\section{The first-order assumption in the hydrogen release peak of a hydrophobic bond}

Let $\theta$ be the fraction of silicon surface sites that carry one hydrogen atom at a hydrophobic bond interface. The temperature $T$ is uniform and follows a linear ramp from $T_s$ with constant rate $b=dT/dt>0$. Released hydrogen leaves without delay and does not return. Each hydrogen molecule removes two Si--H bonds, so the molecular flux is half the rate of Si--H loss and peaks at the same temperature.

For first-order loss with barrier $E$ and constant prefactor $\nu$, the peak temperature $T_1$ satisfies
\begin{equation}
\frac{E}{kT_1^2}=\frac{\nu}{b}\,e^{-E/(kT_1)},
\label{eq:first}
\end{equation}
where $k$ is the Boltzmann constant. The initial coverage $\theta_0$ is absent from this condition. The assumption examined here is the one that removes it: the loss rate is proportional to $\theta$.

\subsection{Where the assumption enters}

To relax the assumption, add a loss channel proportional to $\theta^2$, which represents encounters between independently placed hydrogen atoms. Both channels have the same barrier, and a constant $q\ge 0$ sets the weight of the second one:
\begin{equation}
-\frac{d\theta}{dT}=K(T)\,\theta\,(1+q\theta),\qquad
K(T)=\frac{\nu}{b}\,e^{-E/(kT)} .
\label{eq:model}
\end{equation}
First-order loss is the case $q=0$. Since $b$ is constant, the release per kelvin, $r=-d\theta/dT$, and the release per second peak together. The logarithmic derivative of $r$ is
\begin{equation}
\frac{d\ln r}{dT}=\frac{E}{kT^2}
+\frac{1+2q\theta}{\theta(1+q\theta)}\,\frac{d\theta}{dT}
=\frac{E}{kT^2}-K(T)\,(1+2q\theta).
\label{eq:logder}
\end{equation}
The peak condition is therefore
\begin{equation}
\frac{E}{kT_p^2}=\frac{\nu}{b}\,e^{-E/(kT_p)}\,\bigl[1+2q\,\theta(T_p)\bigr].
\label{eq:peak}
\end{equation}
At $q=0$ the factor $\theta$ in the rate cancels the $1/\theta$ from the logarithm, and Eq.~(\ref{eq:first}) follows. At $q>0$ the cancellation is incomplete, and the coverage at the peak remains in the condition.

Equation~(\ref{eq:peak}) identifies a single maximum. Write $u=q\theta$ and differentiate Eq.~(\ref{eq:logder}) once more. Where the first derivative vanishes, the result is
\begin{equation}
\frac{d^2\ln r}{dT^2}=-\frac{2E}{kT^3}
-\left(\frac{E}{kT^2}\right)^{2}\frac{1+2u+2u^2}{(1+2u)^2}<0 .
\end{equation}
Every stationary point is thus a maximum, and two maxima would need a minimum between them. A maximum exists if $r$ rises at $T_s$, because at high temperature $E/(kT^2)$ tends to zero while $K$ tends to $\nu/b$.

\subsection{The first correction}

Take the logarithm of Eq.~(\ref{eq:peak}) and collect all terms on one side:
\begin{equation}
\ln\frac{\nu k T_p^2}{bE}-\frac{E}{kT_p}+\ln\bigl[1+2q\,\theta(T_p)\bigr]=0 .
\label{eq:log}
\end{equation}
Set $T_p=T_1+\Delta T$ and $\varepsilon=E/(kT_1)$. The first two terms vanish together at $T_1$, and their derivative there is $(\varepsilon+2)/T_1$. The third term is $2q\theta_1$ to first order in $q$, where $\theta_1$ is the coverage at $T_1$ for $q=0$. Changes of $\theta$ caused by $q$ or by $\Delta T$ enter at order $q^2$. Hence
\begin{equation}
\Delta T=-\frac{2q\,\theta_1}{\varepsilon+2}\,T_1+O(q^2).
\label{eq:shift}
\end{equation}

The coverage $\theta_1$ follows from integrating Eq.~(\ref{eq:model}) at $q=0$:
\begin{equation}
\theta_1=\theta_0e^{-g},\qquad
g=\frac{\nu}{b}\int_{T_s}^{T_1}e^{-E/(kT)}\,dT .
\end{equation}
Substitute $y=E/(kT)-\varepsilon$, which gives $T=T_1/(1+y/\varepsilon)$, and use Eq.~(\ref{eq:first}) in the form $(\nu/b)e^{-\varepsilon}=\varepsilon/T_1$. The integral becomes
\begin{equation}
g=\int_0^{y_s}\frac{e^{-y}}{(1+y/\varepsilon)^2}\,dy,\qquad
y_s=\varepsilon\left(\frac{T_1}{T_s}-1\right).
\label{eq:g}
\end{equation}
The integrand does not exceed $e^{-y}$, so $g<1$ and more than $\theta_0/e$ of the coverage remains at the first-order peak. The complete first correction is
\begin{equation}
\Delta T=-\frac{2q\,\theta_0\,e^{-g}}{\varepsilon+2}\,T_1 .
\label{eq:final}
\end{equation}
It is negative and proportional to $\theta_0$: a fuller initial layer peaks at a lower temperature.

The shift also affects a barrier inferred from the peak. Suppose $\nu$ is known and Eq.~(\ref{eq:first}) is applied to the shifted temperature $T_p$. Linearizing that equation in both $E$ and $T_1$ gives $(\varepsilon+1)\,\Delta E/E=(\varepsilon+2)\,\Delta T/T_1$, so the error of the inferred barrier is
\begin{equation}
\Delta E=-\frac{2q\,\theta_1}{\varepsilon+1}\,E+O(q^2).
\label{eq:barrier}
\end{equation}

\subsection{Size for a monohydride layer on Si(111)}

Consider a model monohydride layer on Si(111) with $\theta_0=1$, ramped at 10 K per minute from 300 K. The barrier $E=2.5$ eV, the prefactor $\nu=10^{15}$ s$^{-1}$ and the weight $q=0.2$ are assumed. With this weight, the second channel supplies 16.7\% of the loss rate at the initial coverage. The temperatures below belong to this model.

Equation~(\ref{eq:first}) gives $T_1=738.9$ K and $\varepsilon=39.3$. Equation~(\ref{eq:g}) then gives $g=0.953$, and the remaining coverage is $\theta_1=0.386$. With these values, Eq.~(\ref{eq:final}) lowers the peak by 2.76 K, which is 0.37\% of $T_1$. If the layer starts at half this coverage, the first correction is halved to 1.38 K.

The model also permits a solution without expansion in $q$. Separating the variables in Eq.~(\ref{eq:model}) gives
\begin{equation}
\frac{\theta}{1+q\theta}=\frac{\theta_0}{1+q\theta_0}\,e^{-G(T)},\qquad
G(T)=\int_{T_s}^{T}K(T')\,dT' .
\label{eq:full}
\end{equation}
Let $w$ denote $q$ times the right-hand side of the first relation. Then $1+2q\theta=(1+w)/(1-w)$, and Eq.~(\ref{eq:peak}) becomes one equation for $T_p$. Its root is $T_p=736.2$ K, a lowering of 2.62 K. The first correction differs from this full shift by 5.6\%.

The expansion to first order in $q$, which leads from Eq.~(\ref{eq:peak}) to Eq.~(\ref{eq:final}), is compared in the figure with the full solution as the initial coverage varies, at fixed $q=0.2$, $E=2.5$ eV, $\nu=10^{15}$ s$^{-1}$ and a ramp of 10 K per minute from 300 K. Both peak temperatures fall away from the constant first-order value as $\theta_0$ grows. The first correction follows a straight line and drops slightly further than the full solution, with the gap widening toward high coverage.

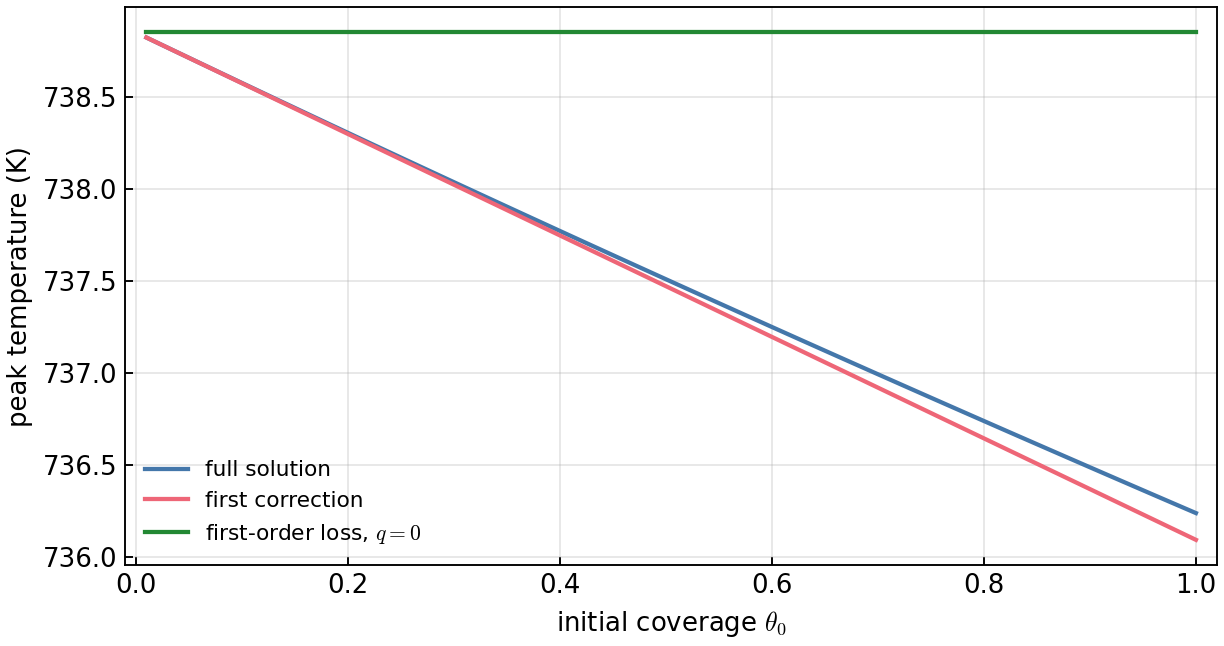

Because $q$ is assumed, the inverse statement is useful for reading the result at other weights. By Eq.~(\ref{eq:final}), a first-order shift of 1 K corresponds to $q=0.072$ at the same barrier, prefactor, ramp and initial coverage. For the assumed $q$, Eq.~(\ref{eq:barrier}) makes the inferred barrier too low by 9.58 meV.

The independence of $T_p$ from the initial coverage thus rests on the rate being linear in $\theta$. Within the two-channel model, the first departure from that independence is the shift in Eq.~(\ref{eq:final}).